BODY THICKNESS OF MINIMUM THRESHOLD IN A DOPED DOUBLE-GATE FILM

1. Model and conventions

Silicon fin, n-channel, with two side gates at equal voltage. Thickness t runs from gate to gate; the top gate is left out.

Premises:
• Uniform acceptor density N_A, fully ionised; body fully depleted; mobile charge neglected up to threshold.
• C_ox = ε_ox/t_ox is the oxide capacitance per area of each gate.
• One electron mass m_z along t; the wavefunction vanishes at both interfaces.
• Threshold: the lowest subband edge reaches a fixed energy relative to the source Fermi level.
• q > 0 is the elementary charge.

Each gate balances half the body charge, so the oxide drop is qN_A t/(2C_ox). Confinement raises the subband edge by E₁ = π²ħ²/(2m_z t²), which costs a further gate voltage E₁/q. With the potential drop inside the body neglected,

V_T = V₀ + A t + B/t²,  A = qN_A/(2C_ox),  B = π²ħ²/(2q m_z).

V₀ collects the terms independent of t.

2. Dimensional analysis

A has the unit V/m and B the unit V m². Their only product of powers that is a length is (B/A)^(1/3), up to a pure number. The derivative supplies that number:

A − 2B/t³ = 0  →  t₀ = (2B/A)^(1/3) = [2π²ħ²C_ox/(q²N_A m_z)]^(1/3).

The second derivative 6B/t⁴ is positive, so this is the single minimum.

With u = t/t₀,

(V_T − V₀)/(A t₀) = u + 1/(2u²).

At the minimum V_T − V₀ = (3/2)A t₀, two thirds from depletion charge and one third from confinement.

Scaling:
• t₀ ∝ (N_A m_z t_ox)^(−1/3)
• (V_T − V₀)_min ∝ (N_A t_ox)^(2/3) m_z^(−1/3)

3. Thin and thick bodies

Define g = u³ = q²N_A m_z t³/(2π²ħ²C_ox). Factoring out the larger term gives

• g ≪ 1: V_T − V₀ = (B/t²)(1 + 2g). Confinement leads.
• g ≫ 1: V_T − V₀ = A t [1 + 1/(2g)]. Depletion charge leads.

The two terms are equal at g = 1/2, that is t = t₀/2^(1/3). The slope changes sign at g = 1.

At fixed t, g is proportional to N_A, t_ox and m_z. Small values of any of these lead to the confinement regime, large values to the depletion regime.

Near the minimum, with δ = u − 1,

u + 1/(2u²) = 3/2 + (3/2)δ² − 2δ³ + …

The cubic term makes thinning costlier than equal thickening. Halving t₀ raises V_T by A t₀; doubling it raises V_T by (5/8)A t₀.

4. Leading correction: potential drop inside the body

Let x run from one interface to the other. Poisson's equation gives

ψ(x) = ψ_s − qN_A x(t − x)/(2ε_s).

The electron energy −qψ is therefore higher inside than at the surface. In the state √(2/t) sin(πx/t),

⟨x(t − x)⟩ = t²[1/6 + 1/(2π²)].

First-order perturbation theory adds βqN_A t²/ε_s to V_T, with β = 1/12 + 1/(4π²). In reduced form,

(V_T − V₀)/(A t₀) = u + 1/(2u²) + λu²/2,  λ = 4βC_ox t₀/ε_s.

The minimum obeys 1 + λu = 1/u³. Expansion gives

• λ ≪ 1: u = 1 − λ/3 + …
• λ ≫ 1: u = λ^(−1/4) − 1/(4λ) + …

The leading forms cross at λ = 1. For λ ≫ 1 the thickness tends to

t = [π²ħ²ε_s/(2βq²N_A m_z)]^(1/4),

which no longer contains t_ox.

At the minimum the first-order shift divided by E₁ is λu⁴ = 1 − u³, below 1 for every λ > 0. At the limiting ratio 1, diagonalisation on a uniform grid gives a shift of 0.9959 E₁.

5. Numbers for the fin

Inputs: N_A = 5 × 10¹⁸ cm⁻³, t_ox = 2 nm, assumed ε_ox/ε₀ = 3.9, assumed m_z/m_e = 0.9. For silicon ε_s/ε₀ = 11.7 at 300 K (compiled value, Ioffe Institute). The results belong to this model.

Body drop neglected:
• t₀ = 3.30 nm
• (V_T − V₀)_min = 115 mV
• equal terms at t = 2.62 nm

Body drop included:
• λ = 0.239
• first-order estimate t = 3.04 nm
• root of the reduced equation t = 3.09 nm
• (V_T − V₀)_min = 123 mV

Crossovers g = 1 at fixed t = 5 nm, body drop neglected, one parameter varied at a time:
• N_A = 1.44 × 10¹⁸ cm⁻³
• t_ox = 0.576 nm
• m_z = 0.259 m_e

The fin at this thickness has g = 3.47, on the depletion side.

The condition A − 2B/t³ = 0 puts the minimum at t₀, where the falling confinement term and the rising depletion term have opposite slopes. Both terms and the resulting V_T − V₀ are plotted against t for N_A = 5 × 10¹⁸ cm⁻³, t_ox = 2 nm, m_z = 0.9 m_e, ε_ox = 3.9 ε₀ and ε_s = 11.7 ε₀. Including the body drop raises the curve, most strongly for thick bodies, and moves the minimum from 3.30 nm to 3.09 nm.

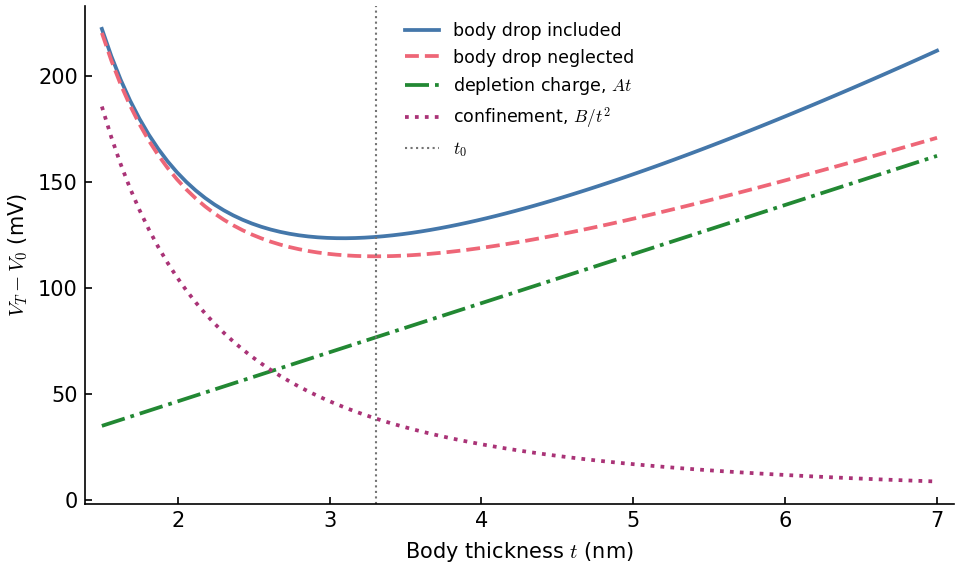

Crossovers λ = 1 for the position of the minimum, again one parameter at a time. Here λ ∝ t_ox^(−4/3) (N_A m_z)^(−1/3) ε_s^(−1):
• t_ox = 0.684 nm; t_min ∝ t_ox^(−1/3) far above, independent of t_ox far below
• N_A = 6.85 × 10¹⁶ cm⁻³; t_min ∝ N_A^(−1/3) far above, N_A^(−1/4) far below
• m_z = 0.0123 m_e; the same two exponents
• ε_s = 2.80 ε₀; t_min independent of ε_s far above, ∝ ε_s^(1/4) far below

The fin has λ < 1, so its minimum lies on the side where the oxide drop sets the leading thickness law.